# Atomic-limit 4f addition and removal levels

**Result.** Let a 4f shell have orbital energy $\varepsilon$, averaged Coulomb energy $U$ and averaged exchange energy $J$, with $U>J>0$. Let $E(n)$ be the lowest energy of $f^n$, and define the removal level as $L(n)=E(n)-E(n-1)$. The addition level of $f^n$ is then $L(n+1)$. Hund-rule filling gives

$$L(n)=\begin{cases}\varepsilon+(n-1)(U-J), & 1\le n\le 7,\\ \varepsilon+(n-1)U-(n-8)J, & 8\le n\le 14,\end{cases}$$

and the gap $\Delta(n)=E(n+1)+E(n-1)-2E(n)$ is

$$\Delta(n)=U-J\quad(1\le n\le 13,\ n\neq 7),\qquad \Delta(7)=U+6J .$$

**Premises.** The shell does not hop to its neighbours. Its seven orbitals are degenerate and share one fixed radial function. Spin–orbit coupling is left out. Energies are those of single determinants with $N_\uparrow$ and $N_\downarrow$ electrons, and spin up is the majority spin.

## Problem 1. The averaged pair energies

Two electrons in orbitals $m,m'$ cost $U_{mm'}$ if their spins are opposite and $U_{mm'}-K_{mm'}$ if they are parallel, where $K_{mm'}$ is the exchange integral. Define $U$ as the mean cost of an opposite-spin pair and $U-J$ as the mean cost of a parallel pair. Show that, for the bare Coulomb interaction,

$$U=F^0,\qquad J=\sum_{k=2,4,6}j_kF^k,\qquad j_k=\frac{7}{12}\int_{-1}^{1}P_3(x)^2P_k(x)\,dx,$$

and that $U>J>0$. Here $P_k$ are Legendre polynomials and, with radial function $R$,

$$F^k=\frac{e^2}{4\pi\epsilon_0}\iint R(r)^2R(r')^2\,\frac{r_<^k}{r_>^{k+1}}\,r^2r'^2\,dr\,dr'.$$

**Solution.** Let $x$ be the cosine of the angle between $\mathbf r$ and $\mathbf r'$. The addition theorem gives

$$\sum_m\varphi_m(\mathbf r)\varphi_m^*(\mathbf r')=\frac{7}{4\pi}R(r)R(r')P_3(x).$$

At $\mathbf r=\mathbf r'$ this is a spherical density, so only the $k=0$ term of the Coulomb expansion survives in the direct sum:

$$\sum_{m'}U_{mm'}=7F^0\quad\text{for every } m .$$

The mean over all $7^2$ opposite-spin pairs is therefore $U=F^0$.

The exchange sum contains the square of the addition theorem. Since $\iint d\Omega\,d\Omega'\,g(x)=8\pi^2\int_{-1}^1 g\,dx$,

$$\sum_{mm'}K_{mm'}=\frac{7^2}{2}\sum_kF^k\int_{-1}^1P_3^2P_k\,dx .$$

$P_3^2$ is an even polynomial of degree 6, so only $k=0,2,4,6$ contribute, and the $k=0$ term equals $7F^0$. Parallel electrons occupy different orbitals. The terms $m=m'$ cancel in $U_{mm'}-K_{mm'}$, so they may be kept in the sum, which is then divided by the $7\cdot 6$ ordered pairs:

$$U-J=\frac{7^2F^0-7F^0-\frac{7^2}{2}\sum_{k>0}F^k\int P_3^2P_k\,dx}{7\cdot 6}=F^0-\sum_{k>0}j_kF^k .$$

The coefficients are $j_2=$ 0.0444, $j_4=$ 0.0303 and $j_6=$ 0.0389. All are positive, as are the $F^k$, so $J>0$. Because $r_<^k/r_>^{k+1}\le 1/r_>$, each $F^k$ with $k>0$ lies below $F^0$. Hence $J$ is less than 0.114 $U$, and $U>J$.

From here on, each pair energy is replaced by the mean of its spin class, and $U$ and $J$ are parameters with $U>J>0$.

## Problem 2. Hund-rule filling

Show that the lowest energy at fixed $n$ belongs to the largest spin polarisation, and that

$$E(n)=\varepsilon n+\frac{n(n-1)}{2}U-J\,p(n),$$

$$p(n)=\begin{cases}\frac{n(n-1)}{2}, & n\le7,\\[2pt] \binom72+\frac{(n-7)(n-8)}{2}, & n\ge7.\end{cases}$$

**Solution.** Every pair costs $U$, and every parallel pair gains $J$. With $M=N_\uparrow-N_\downarrow$, the number of parallel pairs is

$$p=\frac{N_\uparrow(N_\uparrow-1)+N_\downarrow(N_\downarrow-1)}{2}=\frac{n^2+M^2-2n}{4}.$$

At fixed $n$ this grows with $|M|$, and $J>0$, so the energy is lowest at the largest $|M|$. Each spin has seven orbitals. For $n\le7$ all electrons are therefore parallel. For $n\ge7$ the filling is $N_\uparrow=7$, $N_\downarrow=n-7$. Inserting these occupations gives $p(n)$.

## Problem 3. The removal levels

Derive the two branches of $L(n)$.

**Solution.** The $n$-th electron adds $n-1$ pairs, which cost $(n-1)U$. For $n\le7$ all of them are parallel, so

$$L(n)=\varepsilon+(n-1)(U-J).$$

For $n\ge8$ the new electron has minority spin and is parallel to the $n-8$ minority electrons already present, so

$$L(n)=\varepsilon+(n-1)U-(n-8)J .$$

At $n=8$ no parallel partner exists, and $L(8)=\varepsilon+7U$ does not contain $J$.

The exchange part of the removal level, $L(n)-\varepsilon-(n-1)U$, is plotted in units of $J$ against the electron number $n$, so the points hold for any allowed $U$ and $J$. It falls by one unit with each majority electron after the first, returns to zero at $n=8$, and then repeats the same descent for the minority electrons.

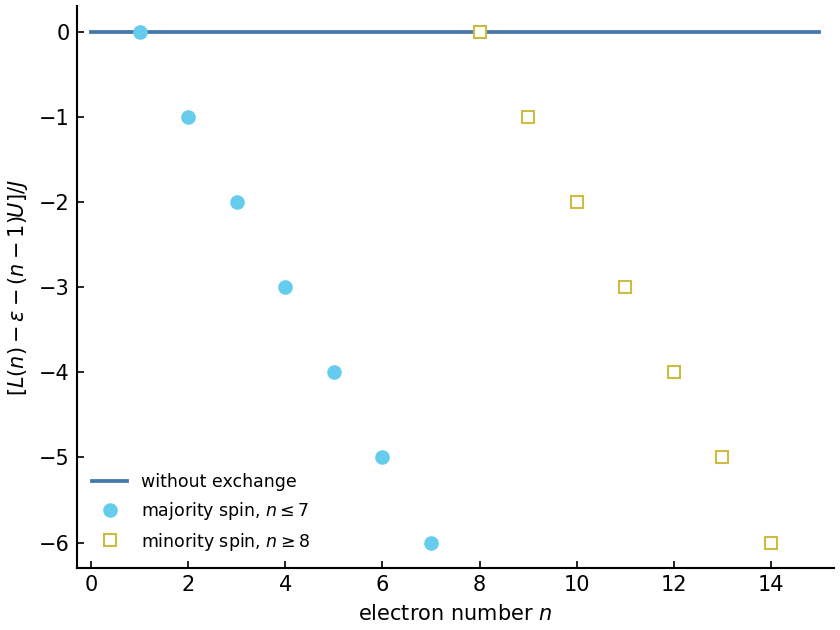

## Problem 4. The gap and the half-filled shell

Derive $\Delta(n)$, and show that it is the width of the range of chemical potential $\mu$ in which $f^n$ is the ground state.

**Solution.** By definition $\Delta(n)=L(n+1)-L(n)$. Within either branch of $L$ one step in $n$ adds $U-J$. At $n=7$ the branches meet:

$$\Delta(7)=(\varepsilon+7U)-\bigl[\varepsilon+6(U-J)\bigr]=U+6J .$$

All gaps are positive, so the levels $L(1),L(2),\dots,L(14)$ ascend. In contact with an electron reservoir the shell minimises $E(n)-\mu n$. This quantity falls with each added electron as long as the level filled lies below $\mu$, and rises afterwards. For $1\le n\le13$ the ground state is thus $f^n$ when

$$L(n)<\mu<L(n+1),$$

a window of width $\Delta(n)$. The window of $f^7$ is wider than each of the others by $7J$. This is the special stability of the half-filled shell in the model, and exchange alone produces the difference.

## Problem 5. The shallow minority level of Tb $f^8$

A terbium site holds $4f^8$, with seven majority electrons and one minority electron. Take the assumed model parameters $U=$ 7 eV and $J=$ 0.7 eV, and let the minority level lie an assumed $B=$ 2.5 eV below $\mu$. Find the removal and addition levels relative to $\mu$, and show that the minority level lies $6J$ above the majority level.

**Solution.** Either removal breaks seven pairs. The minority electron has seven opposite-spin partners, so its level is

$$L_\downarrow=L(8)=\varepsilon+7U .$$

A majority electron has six parallel partners and one opposite-spin partner, so its level is

$$L_\uparrow=\varepsilon+6(U-J)+U=\varepsilon+7U-6J .$$

The difference is $L_\downarrow-L_\uparrow=6J$, or 4.20 eV here. The minority electron is the shallow one because it has no parallel partner to exchange with.

The ninth electron also has minority spin and enters at

$$L(9)=\varepsilon+8U-J=L_\downarrow+U-J .$$

Setting $L_\downarrow-\mu=-B$ fixes $\varepsilon-\mu=-B-7U$, which is −51.5 eV, and gives:

| Process | Final occupation | Level minus $\mu$ | Value (eV) |
|---|---|---|---|
| remove minority electron | $7\uparrow,\,0\downarrow$ | $-B$ | −2.50 |
| remove majority electron | $6\uparrow,\,1\downarrow$ | $-B-6J$ | −6.70 |
| add minority electron | $7\uparrow,\,2\downarrow$ | $-B+U-J$ | 3.80 |

The shallowest removal level is negative and the addition level is positive, so by Problem 4 $f^8$ is the ground state. Its gap is $U-J=$ 6.30 eV.

The minority level is also the upper edge of the $f^7$ window. If $\mu$ is lowered by more than $B$ at fixed $\varepsilon$, $U$ and $J$, the site loses its minority electron. It then stays $f^7$ over a range of $U+6J=$ 11.2 eV before a further electron leaves.